\section{The Bohm criterion for several positive ion species}

\subsection{Premises and conventions}

A plasma lies in front of a plane wall that absorbs every ion reaching it. The coordinate $x$ is normal to the wall and increases toward it, and the wall is at $x_w$. The state is steady, all quantities depend on $x$ alone, and there is no magnetic field. We use SI units, write $e>0$ for the elementary charge, and measure the electron temperature $T_e$ in volts, so that $eT_e$ is an energy. The plasma consists of electrons and $N$ species of positive ions, with no negative ions. Species $j$ has mass $M_j$, charge $Z_je$, density $n_j(x)$ and velocity $v_j(x)>0$.

The first premise is that the electrons follow the Boltzmann relation at a uniform temperature,
\begin{equation}
n_e=n_{es}\exp(\phi/T_e).
\label{eq:boltzmann}
\end{equation}
The subscript $s$ marks the sheath edge, to be defined below, where we place the zero of the potential $\phi$.

The second premise is that the ions are cold: each species is a fluid without pressure. Its particle and momentum balances are
\begin{equation}
\frac{d(n_jv_j)}{dx}=G_j,\qquad
M_jv_j\frac{dv_j}{dx}=-Z_je\frac{d\phi}{dx}-M_j\nu_jv_j .
\label{eq:fluid}
\end{equation}
Here $G_j\ge0$ is the number of ions created per unit volume and time. The frequency $\nu_j\ge0$ describes the slowing of the fluid by collisions with a gas at rest and by the addition of ions born at rest. We take $G_j$ and $\nu_j$ to be smooth functions of the local state, with at least one of them positive at each point. The ion species act on one another through the potential, which obeys Poisson's equation,
\begin{equation}
\varepsilon_0\frac{d^2\phi}{dx^2}=-e\Big(\sum_jZ_jn_j-n_e\Big).
\label{eq:poisson}
\end{equation}

The third premise is that the potential falls monotonically toward the wall, so that the field repels electrons from the wall and drives ions toward it. We introduce the normalised potential drop, the Bohm speed of species $j$ and the Debye length:
\begin{equation}
\eta=-\frac{\phi}{T_e},\qquad
c_j=\sqrt{\frac{Z_jeT_e}{M_j}},\qquad
\lambda_D=\sqrt{\frac{\varepsilon_0T_e}{e\,n_{es}}}.
\label{eq:scales}
\end{equation}
The variable $\eta$ increases toward the wall. Equations \eqref{eq:fluid} become
\begin{equation}
\frac{d\ln(n_jv_j)}{dx}=\frac{G_j}{n_jv_j},\qquad
\frac{d\ln v_j}{dx}=\frac{c_j^2}{v_j^2}\frac{d\eta}{dx}-\frac{\nu_j}{v_j},
\label{eq:logfluid}
\end{equation}
and equations \eqref{eq:boltzmann} and \eqref{eq:poisson} combine into
\begin{equation}
\lambda_D^2\frac{d^2\eta}{dx^2}=\sum_j\frac{Z_jn_j}{n_{es}}-\exp(-\eta).
\label{eq:poissoneta}
\end{equation}

The fourth premise is a separation of scales. Creation and friction act on species $j$ over the length $1/q_j$, where
\begin{equation}
q_j=\frac{G_j}{n_jv_j}+\frac{\nu_j}{v_j}.
\label{eq:q}
\end{equation}
We suppose that the $q_j$ are at most of the order of $1/L$, where $L$ is a length that characterises the plasma, and we take the limit $\lambda_D/L\to0$. The problem then splits in two. On the scale $L$ the left side of \eqref{eq:poissoneta} carries the factor $(\lambda_D/L)^2$ and drops out. The plasma is quasineutral there, while creation and friction remain; this region is the presheath. On the scale $\lambda_D$ the space charge remains, while the creation and friction terms of \eqref{eq:logfluid} carry the factor $\lambda_D/L$ and drop out; this region is the sheath.

The sheath edge $x_s$ is the point at which the presheath ends. The densities $n_{js}$ and speeds $u_j=v_j(x_s)$ there, taken to be finite and positive, form the upstream state of the sheath. We describe that state by the charge fractions $f_j$, the Mach numbers $\mu_j$ and their inverse squares $a_j$:
\begin{equation}
f_j=\frac{Z_jn_{js}}{n_{es}},\qquad
\mu_j=\frac{u_j}{c_j},\qquad
a_j=\frac{1}{\mu_j^2}=\frac{Z_jeT_e}{M_ju_j^2}.
\label{eq:edge}
\end{equation}
Quasineutrality at the edge gives
\begin{equation}
\sum_jf_j=1,
\label{eq:neutral}
\end{equation}
so the $f_j$ are positive weights with which averages over the species can be formed.

\subsection{The sheath equation and its first integral}

In the sheath we use the coordinate $\xi=(x-x_w)/\lambda_D$. The wall is at $\xi=0$, where $\eta=\eta_w>0$, and the plasma lies at $\xi\to-\infty$. By a sheath we mean a monotonic solution that joins the neutral edge state with vanishing field on this scale:
\begin{equation}
\eta\to0,\qquad \frac{d\eta}{d\xi}\to0\qquad\text{as }\xi\to-\infty .
\label{eq:bc}
\end{equation}

Without creation and friction, the first of equations \eqref{eq:logfluid} states that $n_jv_j$ is constant, and the second reads $v_j\,dv_j=c_j^2\,d\eta$. Integration from the edge yields
\begin{equation}
n_jv_j=n_{js}u_j,\qquad v_j^2=u_j^2+2c_j^2\eta .
\label{eq:conserve}
\end{equation}
Eliminating $v_j$ gives each ion density as a function of the potential:
\begin{equation}
n_j=n_{js}\,(1+2a_j\eta)^{-1/2}.
\label{eq:density}
\end{equation}
The ions thin out as they accelerate, and a species with a small Mach number, that is with a large $a_j$, thins out rapidly. Substituting \eqref{eq:density} in \eqref{eq:poissoneta}, we obtain a closed equation for the potential,
\begin{equation}
\frac{d^2\eta}{d\xi^2}=\rho(\eta),\qquad
\rho(\eta)=\sum_j\frac{f_j}{\sqrt{1+2a_j\eta}}-\exp(-\eta).
\label{eq:sheath}
\end{equation}
The function $\rho$ is the charge density in units of $en_{es}$, and $\rho(0)=0$ by \eqref{eq:neutral}. Since $\rho$ is smooth at $\eta=0$, the solution with $\eta=d\eta/d\xi=0$ at a finite $\xi$ is unique and vanishes identically. The conditions \eqref{eq:bc} therefore have to be imposed at infinity.

Multiply \eqref{eq:sheath} by $d\eta/d\xi$ and integrate from $-\infty$. By \eqref{eq:bc} the lower limit contributes nothing, and
\begin{equation}
\frac12\Big(\frac{d\eta}{d\xi}\Big)^2=S(\eta),\qquad S(\eta)=\int_0^\eta\rho(\eta')\,d\eta' .
\label{eq:first}
\end{equation}
Each term of $\rho$ can be integrated in closed form:
\begin{equation}
S(\eta)=\sum_j\frac{f_j}{a_j}\Big(\sqrt{1+2a_j\eta}-1\Big)-1+\exp(-\eta).
\label{eq:S}
\end{equation}
The left side of \eqref{eq:first} is a square. A sheath passes through all values of $\eta$ between $0$ and $\eta_w$, so its existence requires $S\ge0$ on this whole interval.

\subsection{The criterion is necessary}

We examine $S$ near the edge. The two expansions needed are
\begin{equation}
(1+2a_j\eta)^{-1/2}=1-a_j\eta+\tfrac32a_j^2\eta^2+O(\eta^3),\qquad
\exp(-\eta)=1-\eta+\tfrac12\eta^2+O(\eta^3).
\end{equation}
Define the first two moments of the $a_j$,
\begin{equation}
B=\sum_jf_ja_j,\qquad C=\sum_jf_ja_j^2 .
\label{eq:moments}
\end{equation}
The constant terms of $\rho$ cancel by \eqref{eq:neutral}, leaving
\begin{equation}
\rho(\eta)=(1-B)\,\eta+\tfrac12(3C-1)\,\eta^2+O(\eta^3),
\label{eq:rhoseries}
\end{equation}
and integration gives
\begin{equation}
S(\eta)=\tfrac12(1-B)\,\eta^2+\tfrac16(3C-1)\,\eta^3+O(\eta^4).
\label{eq:Sseries}
\end{equation}
If $B>1$, the leading term makes $S$ negative for all sufficiently small positive $\eta$. Equation \eqref{eq:first} then has no real solution that leaves the edge state, and no sheath exists. A sheath therefore requires $B\le1$. With the definitions \eqref{eq:edge} this is the generalised Bohm criterion,
\begin{equation}
\boxed{\;B=\sum_jZ_j^2\,\frac{n_{js}}{n_{es}}\,\frac{eT_e}{M_ju_j^2}\le1\;}
\label{eq:bohm}
\end{equation}
One factor $Z_j$ comes from the charge that an ion contributes to Poisson's equation, and the other from the force that accelerates it.

Equation \eqref{eq:rhoseries} gives the meaning of the criterion. A small drop $\eta$ lowers the electron density by the fraction $\eta$ and the total ion charge density by the fraction $B\eta$. A potential that bends downward from zero field needs positive space charge, so the ion charge must fall no faster than the electron density. For a single species $f_1=1$, and \eqref{eq:bohm} reduces to $u_1\ge c_1$.

\subsection{The criterion is sufficient}

The expansion settles the sign of $S$ near the edge. To construct a sheath we need its sign up to an arbitrary wall potential. At fixed $\eta>0$ the relative density in \eqref{eq:density} is a convex function of $a_j$, because
\begin{equation}
\frac{\partial^2}{\partial a^2}(1+2a\eta)^{-1/2}=3\eta^2(1+2a\eta)^{-5/2}>0 .
\end{equation}
Jensen's inequality states that the weighted mean of a convex function is at least the function of the weighted mean. With the weights $f_j$ and with $B\le1$ it gives
\begin{equation}
\sum_j\frac{f_j}{\sqrt{1+2a_j\eta}}\ \ge\ \frac{1}{\sqrt{1+2B\eta}}\ \ge\ \frac{1}{\sqrt{1+2\eta}}\ >\ \exp(-\eta).
\label{eq:jensen}
\end{equation}
The last step follows from $\exp(2\eta)>1+2\eta$ for $\eta>0$. Thus $\rho>0$ for all $\eta>0$, and its integral $S$ is positive as well. We may take the positive square root in \eqref{eq:first} and separate the variables:
\begin{equation}
-\xi=\int_\eta^{\eta_w}\frac{d\eta'}{\sqrt{2S(\eta')}} .
\label{eq:profile}
\end{equation}
By \eqref{eq:Sseries}, $S$ vanishes at least as fast as $\eta^2$ at the edge, so the integral diverges as $\eta\to0$. Equation \eqref{eq:profile} therefore defines a monotonic profile that satisfies \eqref{eq:bc}, for every $\eta_w>0$. The criterion \eqref{eq:bohm} is necessary and sufficient for a sheath.

The manner in which the profile joins the plasma depends on $B$. For $B<1$ the quadratic term of \eqref{eq:Sseries} leads, so that $d\eta/d\xi\simeq\sqrt{1-B}\,\eta$ and $\eta$ decays toward the plasma as $\exp(\sqrt{1-B}\,\xi)$. For $B=1$ the cubic term leads. Its coefficient is positive, since
\begin{equation}
C-B^2=\sum_jf_j(a_j-B)^2\ge0
\label{eq:variance}
\end{equation}
implies $3C-1\ge2$. Then $d\eta/d\xi\simeq[(3C-1)/3]^{1/2}\eta^{3/2}$, which integrates to
\begin{equation}
\eta\simeq\frac{12}{(3C-1)\,\xi^2}\qquad(B=1,\ \xi\to-\infty).
\label{eq:tail}
\end{equation}

\subsection{The presheath turns the inequality into an equality}

The sheath accepts any edge state with $B\le1$. We now ask which of these states a presheath can deliver. Define local counterparts of the edge quantities,
\begin{equation}
\tilde f_j=\frac{Z_jn_j}{n_e},\qquad
\tilde a_j=\frac{c_j^2}{v_j^2},\qquad
\tilde B=\sum_j\tilde f_j\tilde a_j,\qquad
Q=\sum_j\tilde f_jq_j .
\label{eq:local}
\end{equation}
The premises on $G_j$ and $\nu_j$ make $Q$ positive. Subtracting the second of equations \eqref{eq:logfluid} from the first gives
\begin{equation}
\frac{d\ln n_j}{dx}=q_j-\tilde a_j\frac{d\eta}{dx}.
\label{eq:lnn}
\end{equation}
In the presheath $\sum_jZ_jn_j=n_e$. We differentiate this relation, divide by $n_e$ and use \eqref{eq:boltzmann}:
\begin{equation}
\sum_j\tilde f_j\frac{d\ln n_j}{dx}=\frac{d\ln n_e}{dx}=-\frac{d\eta}{dx}.
\end{equation}
By \eqref{eq:lnn} the left side equals $Q-\tilde B\,d\eta/dx$, and hence
\begin{equation}
(\tilde B-1)\,\frac{d\eta}{dx}=Q .
\label{eq:presheath}
\end{equation}
Because $Q>0$ and $\eta$ increases toward the wall, $\tilde B>1$ at every point of the presheath at which the field is finite. By continuity its value at the edge satisfies $B\ge1$. The sheath requires $B\le1$, and the two conditions together give
\begin{equation}
\sum_j\frac{f_j}{\mu_j^2}=\sum_jZ_j^2\,\frac{n_{js}}{n_{es}}\,\frac{eT_e}{M_ju_j^2}=1 .
\label{eq:marginal}
\end{equation}
According to \eqref{eq:presheath}, the quasineutral field grows without bound as this state is approached, which marks the end of the presheath.

The inequality \eqref{eq:bohm} thus holds for a steady, planar, unmagnetised sheath without collisions or creation, with cold positive ions, Boltzmann electrons and no negative ions. The equality \eqref{eq:marginal} holds when, in addition, that sheath is fed by a quasineutral presheath obeying \eqref{eq:fluid} with $Q>0$, in the limit $\lambda_D/L\to0$.

\subsection{The individual speeds remain undetermined}

At given composition and temperature, \eqref{eq:marginal} is one equation for $N$ speeds, and its solutions form a family with $N-1$ parameters. Every member admits a sheath, by \eqref{eq:jensen}. We next show that every member is also the end point of a presheath solution.

Take $\eta$ as the independent variable. Equations \eqref{eq:presheath}, \eqref{eq:logfluid} and \eqref{eq:lnn} become
\begin{equation}
\frac{dx}{d\eta}=\frac{\tilde B-1}{Q},\qquad
\frac{d\ln v_j}{d\eta}=\tilde a_j-\frac{\nu_j}{v_j}\frac{dx}{d\eta},\qquad
\frac{d\ln n_j}{d\eta}=-\tilde a_j+q_j\frac{dx}{d\eta}.
\label{eq:system}
\end{equation}
The right sides are smooth at $\tilde B=1$. By the existence theorem for ordinary differential equations, any edge state satisfying \eqref{eq:marginal} can be continued from $\eta=0$ over an interval of negative $\eta$. The continuation is quasineutral: the sum $F=\sum_j\tilde f_j$ obeys $dF/d\eta=F-1$ under \eqref{eq:system}, and it starts from $F=1$.

At the edge $dx/d\eta=0$, so that $d\ln\tilde f_j/d\eta=1-a_j$ and $d\ln\tilde a_j/d\eta=-2a_j$ there. Adding these and summing over the species with weights $f_ja_j$, we find
\begin{equation}
\frac{d\tilde B}{d\eta}\bigg|_{\eta=0}=\sum_jf_ja_j(1-3a_j)=1-3C\le-2 .
\label{eq:slope}
\end{equation}
Hence $\tilde B>1$ and $dx/d\eta>0$ just upstream of the edge, as a presheath requires. If we fix the length $L$ as the edge value of $1/Q$, the first of equations \eqref{eq:system} reads $dx/d\eta\simeq-(3C-1)L\eta$, and therefore
\begin{equation}
\eta\simeq-\sqrt{\frac{2\,(x_s-x)}{(3C-1)\,L}} .
\label{eq:root}
\end{equation}
At a fixed number of Debye lengths from the edge, both this potential and its derivative $\lambda_D\,d\eta/dx$ tend to zero as $\lambda_D/L\to0$, in agreement with \eqref{eq:bc}. The equations near the edge thus exclude no member of the family. To select one, the presheath equations have to be solved with specified $G_j$, $\nu_j$ and upstream boundary conditions.

The equality does constrain the speeds. For $N\ge2$ each of its positive terms is less than unity, so $u_j>\sqrt{f_j}\,c_j$. Written as $\sum_jf_j(a_j-1)=0$, it also shows that if one species is faster than its own Bohm speed, another must be slower than its own. For two species the family is
\begin{equation}
\mu_2^2=\frac{f_2\,\mu_1^2}{\mu_1^2-f_1},\qquad \mu_1^2>f_1 .
\label{eq:family}
\end{equation}

An added condition picks out a member. If all Mach numbers are required to be equal, \eqref{eq:marginal} and \eqref{eq:neutral} give $u_j=c_j$: each species enters at its own Bohm speed. If all speeds are required to be equal, $u_j=c_s$, then \eqref{eq:marginal} gives
\begin{equation}
c_s^2=\sum_jf_jc_j^2=\sum_jZ_j^2\,\frac{n_{js}}{n_{es}}\,\frac{eT_e}{M_j}.
\label{eq:common}
\end{equation}
These two states differ unless all species have the same ratio $Z_j/M_j$.

\subsection{Current, wall potential and ion energies}

Each flux is conserved in the sheath by \eqref{eq:conserve}, so the ion current density at the wall is
\begin{equation}
J=e\sum_jZ_jn_{js}u_j=e\,n_{es}U,\qquad U=\sum_jf_ju_j ,
\label{eq:current}
\end{equation}
of which species $j$ carries the share $f_ju_j/U$. The criterion sets a lower bound on this current. H\"older's inequality with the exponents $3/2$ and $3$ gives
\begin{equation}
\sum_jf_jc_j^{2/3}=\sum_j(f_ju_j)^{2/3}\Big(\frac{f_jc_j^2}{u_j^2}\Big)^{1/3}\le U^{2/3}B^{1/3}.
\end{equation}
Since $B\le1$, it follows that
\begin{equation}
J\ge J_{\min}=e\,n_{es}\Big(\sum_jf_jc_j^{2/3}\Big)^{3/2},
\label{eq:Jmin}
\end{equation}
with equality for $B=1$ and $u_j\propto c_j^{2/3}$. The criterion sets no upper bound, because $\mu_1$ in \eqref{eq:family} can be made arbitrarily large.

For a wall that draws no net current we add the premises that it emits no particles and that it collects the one-way flux of a Maxwellian distribution at the local density \eqref{eq:boltzmann}. With the electron mass $m_e$, this flux is $n_{es}\exp(-\eta_w)\sqrt{eT_e/(2\pi m_e)}$. Equating it to $J/e$ gives the floating potential drop across the sheath,
\begin{equation}
\eta_w=\ln\bigg(\frac1U\sqrt{\frac{eT_e}{2\pi m_e}}\bigg),
\label{eq:float}
\end{equation}
for edge states in which the argument of the logarithm exceeds unity. The kinetic energy $K_j$ of an ion at the wall follows from \eqref{eq:conserve}, and the field $E_w$ at the wall from \eqref{eq:first}:
\begin{equation}
K_j=Z_jeT_e\Big(\frac{\mu_j^2}{2}+\eta_w\Big),\qquad
E_w=\frac{T_e}{\lambda_D}\sqrt{2S(\eta_w)} .
\label{eq:wall}
\end{equation}

\subsection{Numerical illustration: Cl$^+$ and Cl$_2^+$ over a silicon wafer}

Consider a model chlorine etching plasma in which the silicon wafer is the absorbing, floating wall. Species 1 is Cl$^+$, with mass $M_1$ = 35.45 amu, and species 2 is Cl$_2^+$, with $M_2=2M_1$; both have $Z_j=1$. We assume that negative ions are absent from the region considered. We also assume an electron temperature of 3 V, an edge electron density of 10¹⁷ m$^{-3}$ and a Cl$^+$ fraction $f_1$ = 0.4, so that $f_2$ = 0.60. The results below belong to this model and these assumed parameters.

Equation \eqref{eq:scales} gives a Debye length of 40.7 $\mu$m and Bohm speeds of 2.86 km/s for Cl$^+$ and 2.02 km/s for Cl$_2^+$. By the bound $u_j>\sqrt{f_j}\,c_j$, no sheath exists unless Cl$^+$ enters faster than 1.81 km/s and Cl$_2^+$ faster than 1.57 km/s. These separate bounds do not suffice. If both ions entered at the Bohm speed of their mean mass $\bar M=f_1M_1+f_2M_2$, namely $\sqrt{eT_e/\bar M}$ = 2.26 km/s, both bounds would be met, yet $B$ would be 1.12, in violation of \eqref{eq:bohm}.

The table compares three edge states that satisfy the equality \eqref{eq:marginal}. In state I each ion has its own Bohm speed. In state II both have the common speed \eqref{eq:common}. In state III we assume $\mu_1$ = 1.5 and take $\mu_2$ from \eqref{eq:family}. The wall quantities follow from \eqref{eq:current}, \eqref{eq:float} and \eqref{eq:wall}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & I & II & III \\
\hline
Cl$^+$ speed $u_1$ (km/s) & 2.86 & 2.39 & 4.29 \\
Cl$_2^+$ speed $u_2$ (km/s) & 2.02 & 2.39 & 1.73 \\
Mach number $\mu_1$ & 1 & 0.837 & 1.5 \\
Mach number $\mu_2$ & 1 & 1.18 & 0.854 \\
Ion current density $J$ (A/m$^2$) & 37.7 & 38.3 & 44.1 \\
Cl$^+$ share $f_1u_1/U$ & 0.485 & 0.400 & 0.623 \\
Sheath drop $T_e\eta_w$ (V) & 14.4 & 14.4 & 14.0 \\
Cl$^+$ energy $K_1$ (eV) & 15.9 & 15.4 & 17.3 \\
Cl$_2^+$ energy $K_2$ (eV) & 15.9 & 16.5 & 15.1 \\
Wall field $E_w$ (kV/m) & 117 & 120 & 120 \\
\hline
\end{tabular}
\end{center}

In state II the Cl$^+$ ions enter below their own Bohm speed and the Cl$_2^+$ ions above theirs; in state III the roles are reversed. All three currents exceed the bound \eqref{eq:Jmin}, which is 37.6 A/m$^2$. The sheath drop depends on the speeds through a logarithm, and it differs by 0.46 V between states I and III. The share of Cl$^+$ in the ion flux to the wafer ranges from 0.400 in state II to 0.623 in state III, although the three states have the same edge densities and the same electron temperature and satisfy the same Bohm criterion.

The three states lie on one curve in the plane of the edge speeds, along which $u_2$ falls toward its bound $\sqrt{f_2}\,c_2$ as $u_1$ grows. This curve is the family \eqref{eq:family}, on which $B=1$, drawn for $T_e$ = 3 V and $f_1$ = 0.4. A sheath exists on and above it, whereas the state in which both ions have the Bohm speed of their mean mass lies below it and admits none.

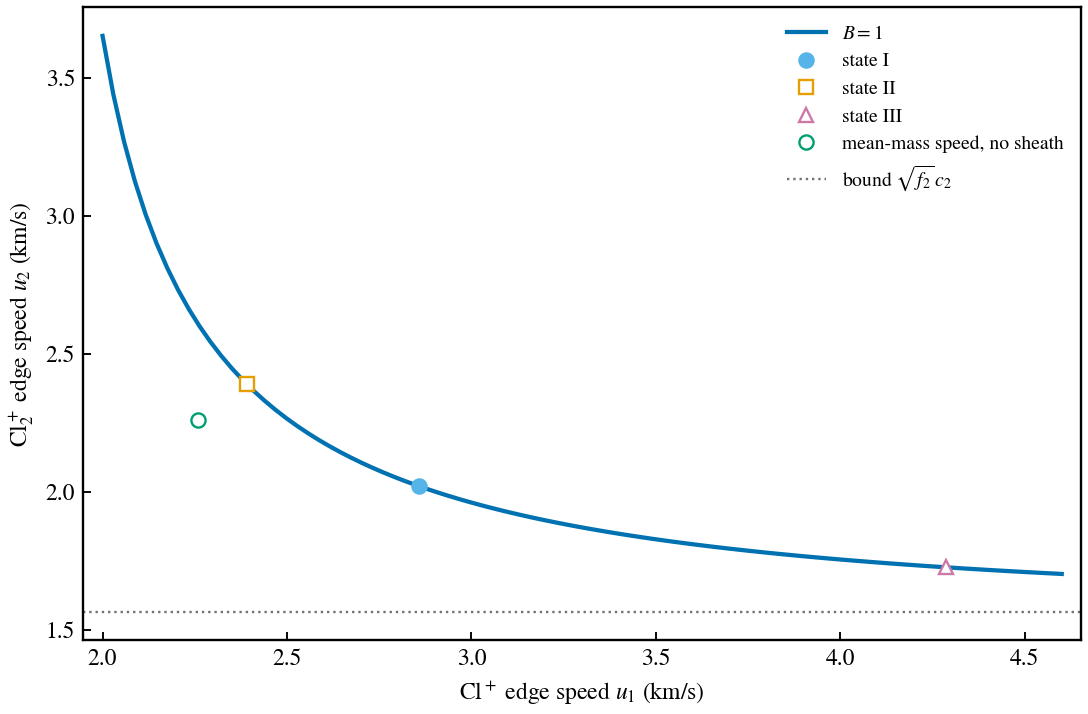

